# Vertex count of a curvilinear mask contour: a wrong attempt and its repair

## Problem and conventions

An EUV mask carries a circular hole of radius $R_m$ = 50 nm, measured on the mask. The hole is to be stored as a polygon whose vertices lie on the circle. The polygon may depart from the circle by at most $\varepsilon_w$ = 0.2 nm, measured at wafer scale. Find the smallest number of vertices.

- Subscript $m$ marks the mask plane, subscript $w$ the wafer plane. A formula without these subscripts holds in either plane, provided all its lengths are taken in that plane.
- The projection is modelled as a uniform reduction, $\mathbf r_w=\mathbf r_m/M$, with an assumed $M$ = 4. Inversion of the image changes no length and is dropped.
- The tolerance is geometric: it bounds the distance between contour and polygon after both have been mapped by this reduction. Diffraction and resist response are no part of its definition.
- $s$ is arc length. $\kappa$ is signed curvature, positive where the contour turns left.
- The deviation $h$ of a chord is the largest distance from its arc to the line through the chord. A polygon meets the tolerance $\varepsilon$ if $h\le\varepsilon$ for every chord.
- A closed polygon has as many chords as vertices. $n$ is an integer count, $N$ a real-valued estimate of it, and $\lceil N\rceil$ the smallest integer not below $N$.

## 1. The attempt (wrong)

**This attempt is wrong, and so is its answer.** One of its five lines is faulty.

**W1.** An arc of length $\ell$ on a circle of radius $R$ subtends the angle $\ell/R$. Its deviation is the sagitta, reached at the middle of the arc. For $\ell\ll R$,

$$h=R\left(1-\cos\frac{\ell}{2R}\right)\approx\frac{\ell^2}{8R}.$$

**W2.** Set $h=\varepsilon$. The longest arc that one chord may replace is $\ell=\sqrt{8R\varepsilon}$.

**W3.** Divide the circumference by this length:

$$N=\frac{2\pi R}{\sqrt{8R\varepsilon}}=\pi\sqrt{\frac{R}{2\varepsilon}}.$$

**W4.** Insert the data of the problem, $R$ = 50 nm and $\varepsilon$ = 0.2 nm. Then $R/\varepsilon$ = 250.

**W5.** Hence $N$ = 35.1. Rounding up, the smallest polygon has 36 vertices. **(Wrong.)**

## 2. The symptom

The units give no warning. The ratio in W4 is nanometres over nanometres, so $N$ comes out as a pure number. Three checks at wafer scale expose the error.

### One polygon, two counts

The reduction maps circles to circles, chords to chords and vertices to vertices. The polygon on the mask and its image therefore have the same number of vertices. The count cannot depend on the plane in which it is worked out.

Work it out in the wafer plane. There the hole has radius $R_w=R_m/M$ = 12.5 nm, and the tolerance is $\varepsilon_w$ as stated. Line W3 gives $N$ = 17.6, against 35.1 in W5. One polygon cannot have both counts.

### The allowance is left unused

The central angles of an inscribed $n$-gon sum to $2\pi$, so one of them is at least $2\pi/n$. The sagitta grows with the angle. The regular $n$-gon therefore has the smallest maximum deviation, namely

$$h(n)=R\left(1-\cos\frac{\pi}{n}\right)=2R\sin^2\frac{\pi}{2n}. \tag{1}$$

If $n\ge4$ is the smallest admissible count, then $h(n)\le\varepsilon<h(n-1)$. Since $\sin x/x$ decreases on $0<x<\pi$,

$$1\ge\frac{h(n)}{\varepsilon}>\frac{\sin^2[\pi/(2n)]}{\sin^2[\pi/(2n-2)]}>\left(\frac{n-1}{n}\right)^2. \tag{2}$$

A minimal polygon with 36 vertices must thus use more than 94.5 % of its allowance.

The polygon of W5 deviates by 0.190 nm on the mask, which is 0.0476 nm at wafer scale. That is 23.8 % of $\varepsilon_w$. Inequality (2) fails, so the polygon is not minimal.

Comparing the mask deviation directly with $\varepsilon_w$ gives 95.1 %, which satisfies (2). This comparison repeats the mixing of planes and so cannot detect it. The two percentages differ by the factor $M$, which points to a missing conversion.

### Half the vertices can go

Delete every second vertex of the polygon of W5. A regular polygon with 18 vertices remains. By (1) its deviation at wafer scale is 0.190 nm, still below $\varepsilon_w$. This is a direct counterexample to W5.

## 3. The faulty line

**The fault is in W4.** Lines W1 to W3 describe one circle and one chord in one plane, and $R$ and $\varepsilon$ are both lengths in that plane. Line W4 takes $R$ from the mask and $\varepsilon$ from the wafer. It evaluates

$$N_{\text{wrong}}=\pi\sqrt{\frac{R_m}{2\varepsilon_w}}.$$

The deviation is a length and is reduced like any other: $h_w=h_m/M$. The requirement $h_w\le\varepsilon_w$ therefore reads $h_m\le\varepsilon_m$ on the mask, with

$$\varepsilon_m=M\varepsilon_w. \tag{3}$$

**W4, mended.** Use $R_m$ = 50 nm with $\varepsilon_m$ = 0.800 nm, or use $R_w$ = 12.5 nm with $\varepsilon_w$ = 0.2 nm. Both pairs give $R/\varepsilon$ = 62.5.

The attempt has solved a different problem: it has held the mask contour to 0.2 nm on the mask, which is 0.0500 nm at wafer scale.

## 4. The mended derivation

Premises: the contour is closed and of finite length. Its curvature is continuously differentiable and has finitely many zeros. The vertices lie on the contour, in order. The limit $\varepsilon\to0$ is taken at fixed contour. Equations (4) to (9) hold in a single plane; the change of plane then leads to (10).

### Deviation of one chord

Take an arc $0\le s\le\ell$ and its chord. Let $\eta(s)$ be the signed distance of the arc from the chord line, positive to the left. Let $\varphi(s)$ be the angle from the chord to the tangent, positive counterclockwise. Then $\eta'=\sin\varphi$ and $\varphi'=\kappa$, so

$$\eta''=\kappa\cos\varphi,\qquad \eta(0)=\eta(\ell)=0.$$

Integrate twice with these end conditions:

$$\eta(s)=-\int_0^\ell G(s,\sigma)\,\kappa(\sigma)\cos\varphi(\sigma)\,d\sigma,\qquad G(s,\sigma)=\frac{s_<\,(\ell-s_>)}{\ell}.$$

Here $s_<$ and $s_>$ are the smaller and the larger of $s$ and $\sigma$. The kernel is non-negative, and

$$\int_0^\ell G(s,\sigma)\,d\sigma=\frac{s(\ell-s)}{2}\le\frac{\ell^2}{8},$$

with equality at $s=\ell/2$. With $\kappa_{\max}$ the largest $|\kappa|$ on the arc, this gives the bound

$$h\le\frac{\kappa_{\max}\,\ell^2}{8}. \tag{4}$$

Now let the arc be short. By Rolle's theorem the tangent is parallel to the chord at some point. Hence $|\varphi|\le\kappa_{\max}\ell$ and $\cos\varphi=1+O(\ell^2)$. Also $\kappa=\kappa_0+O(\ell)$, where $\kappa_0$ is the curvature at the middle of the arc. Therefore $\eta=-\kappa_0\,s(\ell-s)/2+O(\ell^3)$, and

$$h=\frac{|\kappa_0|\,\ell^2}{8}+O(\ell^3). \tag{5}$$

For $\kappa_0=1/R$ this is W1.

### Best placement of the vertices

First let $\kappa$ have no zero. Introduce a new coordinate along the contour, and its total over one circuit:

$$u(s)=\int_0^s\sqrt{|\kappa|}\,d\sigma,\qquad U=\oint\sqrt{|\kappa|}\,ds.$$

Since $|\kappa|$ has a positive minimum, $h\le\varepsilon$ forces $\ell=O(\sqrt\varepsilon)$. A chord then spans $\Delta u=\sqrt{|\kappa_0|}\,\ell\,[1+O(\ell)]$, and (5) becomes

$$h=\frac{(\Delta u)^2}{8}\left[1+O(\sqrt\varepsilon)\right].$$

To leading order, the deviation depends on the step in $u$ and not on the position along the contour.

The $n$ steps sum to $U$. The largest is therefore at least $U/n$, with equality when all steps are equal. The best polygon has equal steps in $u$, and its deviation is $U^2/(8n^2)$ to leading order. Require this to be at most $\varepsilon$. The smallest count then obeys $n/N\to1$ as $\varepsilon\to0$, where

$$\boxed{N=\frac{U}{\sqrt{8\varepsilon}}=\oint\sqrt{\frac{|\kappa|}{8\varepsilon}}\;ds.} \tag{6}$$

The integrand is the number of vertices per unit length. A stretch with four times the curvature needs twice the vertex density. A quarter of the tolerance needs twice the count.

Now admit zeros of $\kappa$. Cut out a piece of length $\delta$ around each zero, and let $\kappa_\delta$ be the largest $|\kappa|$ on that piece. By (4), arcs of length $\sqrt{8\varepsilon/\kappa_\delta}$ meet the tolerance there. The piece needs at most $\delta\sqrt{\kappa_\delta/(8\varepsilon)}+1$ chords. Divided by $N$, this tends to $\delta\sqrt{\kappa_\delta}/U$ as $\varepsilon\to0$, and then to zero as $\delta\to0$. The remaining arcs obey the argument above. So (6) also holds for contours with inflection points.

### The circle

Put $|\kappa|=1/R$ and $\oint ds=2\pi R$ in (6):

$$N=\pi\sqrt{\frac{R}{2\varepsilon}}. \tag{7}$$

This confirms W3. For the circle the count also follows without a small-$\varepsilon$ expansion. Solve $h(n)\le\varepsilon$ with (1), for $\varepsilon<R$:

$$n=\lceil N_c\rceil,\qquad N_c=\frac{\pi}{\arccos(1-\varepsilon/R)}=\frac{\pi}{2\arcsin\sqrt{\varepsilon/(2R)}}. \tag{8}$$

With $z=\sqrt{\varepsilon/(2R)}$, the ratio of (8) to (7) is $z/\arcsin z=1-z^2/6+O(z^4)$. Hence

$$N_c=N\left[1-\frac{\varepsilon}{12R}+O\!\left(\frac{\varepsilon^2}{R^2}\right)\right]. \tag{9}$$

Since $\arcsin z>z$ for $0<z<1$, we have $N_c<N$. A regular polygon with $\lceil N\rceil$ vertices therefore meets the tolerance.

### Change of plane

Under $\mathbf r_w=\mathbf r_m/M$, lengths shrink by $M$ and angles are unchanged. Curvature is turning angle per length, so

$$ds_w=\frac{ds_m}{M},\qquad \kappa_w=M\kappa_m,\qquad U_w=\frac{U_m}{\sqrt M}.$$

By (3), $\sqrt{8\varepsilon_w}=\sqrt{8\varepsilon_m}/\sqrt M$. The factors $\sqrt M$ cancel in (6), and the count is the same in both planes, as the first check of Section 2 demands. For a contour given on the mask and a tolerance given at wafer scale,

$$\boxed{N=\oint\sqrt{\frac{|\kappa_m|}{8M\varepsilon_w}}\;ds_m,\qquad N_{\text{circle}}=\pi\sqrt{\frac{R_m}{2M\varepsilon_w}}.} \tag{10}$$

### The hole

Equation (10) gives $N$ = 17.56. Equation (8), with $\varepsilon/R$ = 0.0160, gives $N_c$ = 17.54. The relative difference is 0.13 %, in agreement with the term $\varepsilon/(12R)$ of (9). Both values round up to the same integer:

**The smallest polygon has 18 vertices.**

Check at wafer scale with (1):

- With 18 vertices the deviation is 0.190 nm, inside the tolerance.
- With 17 vertices it is 0.213 nm, outside the tolerance.
- The share of the allowance used is 95.0 %. This lies between the lower bound of (2), 89.2 %, and the full allowance.

## 5. Size of the error

### The factor

Divide the mixed form of (6) by the consistent form:

$$\frac{N_{\text{wrong}}}{N}=\frac{U_m/\sqrt{8\varepsilon_w}}{U_m/\sqrt{8M\varepsilon_w}}=\sqrt M. \tag{11}$$

The shape, the size and the tolerance all cancel. For the assumed $M$ = 4 the estimate is too large by a factor of 2. For the hole:

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Tolerance applied on the mask (nm) | 0.20 | 0.80 |
| Its equivalent at wafer scale (nm) | 0.050 | 0.20 |
| Estimate $N$ | 35.1 | 17.6 |
| Vertices $n$ | 36 | 18 |
| Chord on the mask, $2R_m\sin(\pi/n)$ (nm) | 8.72 | 17.4 |
| Deviation on the mask (nm) | 0.190 | 0.760 |
| Deviation at wafer scale (nm) | 0.0476 | 0.190 |
| Share of $\varepsilon_w$ used (%) | 23.8 | 95.0 |

The wrong polygon meets the tolerance, but it has 18 surplus vertices, an excess of 100 %. If each vertex is stored as two coordinates of fixed word length, the coordinate data of the hole double.

The surplus buys an accuracy that the problem did not ask for. The regular $n$-gon consists of $n$ triangles, each of area $\tfrac12R^2\sin(2\pi/n)$. Its relative area deficit against the circle is

$$D=1-\frac{n}{2\pi}\sin\frac{2\pi}{n}\approx\frac{2\pi^2}{3n^2}\approx\frac{4h}{3R}\qquad(n\gg1).$$

$D$ is a ratio of areas and is the same in both planes. It is 0.507 % for the wrong polygon and 2.02 % for the mended one.

### A tighter tolerance does not remove it

Keep $R_m$ and $M$, and vary $\varepsilon_w$. In the table $n$ comes from (8), and $n_{\text{wrong}}=\lceil N_{\text{wrong}}\rceil$.

| $\varepsilon_w$ (nm) | $1-N_c/N$ (%) | $n$ | $n_{\text{wrong}}$ | $n_{\text{wrong}}/n$ |
|---|---|---|---|---|
| 0.4 | 0.27 | 13 | 25 | 1.92 |
| 0.2 | 0.13 | 18 | 36 | 2 |
| 0.1 | 0.067 | 25 | 50 | 2 |
| 0.05 | 0.033 | 36 | 71 | 1.97 |

The error of the small-$\varepsilon$ expansion falls in proportion to $\varepsilon_w$, as (9) states. The error from mixing the planes stays. Rounding changes each count by less than one, so the last column tends to $\sqrt M$ as $\varepsilon_w\to0$.

### The opposite mixing

Pair the wafer radius with the mask tolerance instead. Then (7) gives $\pi\sqrt{R_w/(2\varepsilon_m)}=N/\sqrt M$ = 8.78, which rounds up to 9 vertices. By (1) this polygon deviates by 0.754 nm at wafer scale, or 3.77 times the allowance. The mixing in W4 wastes vertices; the opposite mixing breaks the tolerance.

Three parallel lines of slope $-1/2$ appear when the estimates for the hole are plotted against $\varepsilon_w$ on logarithmic axes, with $R_m$ = 50 nm and $M$ = 4 held fixed. The mixing of W4 lies above the mended estimate (10) by the factor $\sqrt M$ = 2 at every tolerance, and the opposite mixing lies below it by the same factor. The exact $N_c$ of (8) can hardly be told from the mended line.

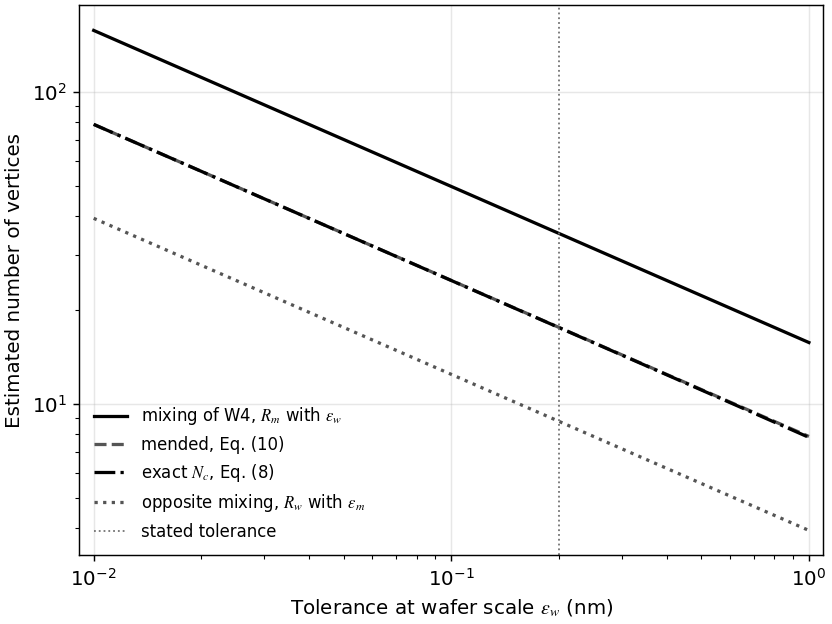

### Unequal reductions along the two axes

Replace the uniform reduction by $x_w=x_m/M_x$ and $y_w=y_m/M_y$, with $M_x\le M_y$. A mask chord with unit normal $(\cos\psi,\sin\psi)$, pointing towards its arc, lies on a line

$$x_m\cos\psi+y_m\sin\psi=p.$$

The parallel tangent to the arc has $p+h_m$ in place of $p$. A linear map keeps lines parallel and keeps tangents tangent. The image of the chord line is $M_xx_w\cos\psi+M_yy_w\sin\psi=p$, and the image of the tangent again has $p+h_m$ in place of $p$. The distance between the two images is

$$h_w=\frac{h_m}{M_{\text{eff}}(\psi)},\qquad M_{\text{eff}}(\psi)=\sqrt{M_x^2\cos^2\psi+M_y^2\sin^2\psi}.$$

For a short chord, $\psi$ is the direction of the contour normal. The tolerance on the mask is now the local value $M_{\text{eff}}\,\varepsilon_w$, and (10) becomes

$$N=\oint\sqrt{\frac{|\kappa_m|}{8M_{\text{eff}}\,\varepsilon_w}}\;ds_m. \tag{12}$$

Since $M_x\le M_{\text{eff}}\le M_y$, the factor (11) is replaced by the bounds

$$\sqrt{M_x}\le\frac{N_{\text{wrong}}}{N}\le\sqrt{M_y}.$$

For the hole, $ds_m=R_m\,d\psi$, and (12) reads

$$N=\sqrt{\frac{R_m}{8\varepsilon_w}}\int_0^{2\pi}\frac{d\psi}{\sqrt{M_{\text{eff}}(\psi)}}.$$

Take assumed reductions $M_x$ = 4 and $M_y$ = 8. Quadrature gives $N$ = 14.4. The image of the hole is an ellipse with semi-axes 12.5 nm and 6.25 nm, and (6) applied to this ellipse with $\varepsilon_w$ gives the same value. The estimate of W5 is then too large by a factor of 2.43, between the bounds 2 and 2.83.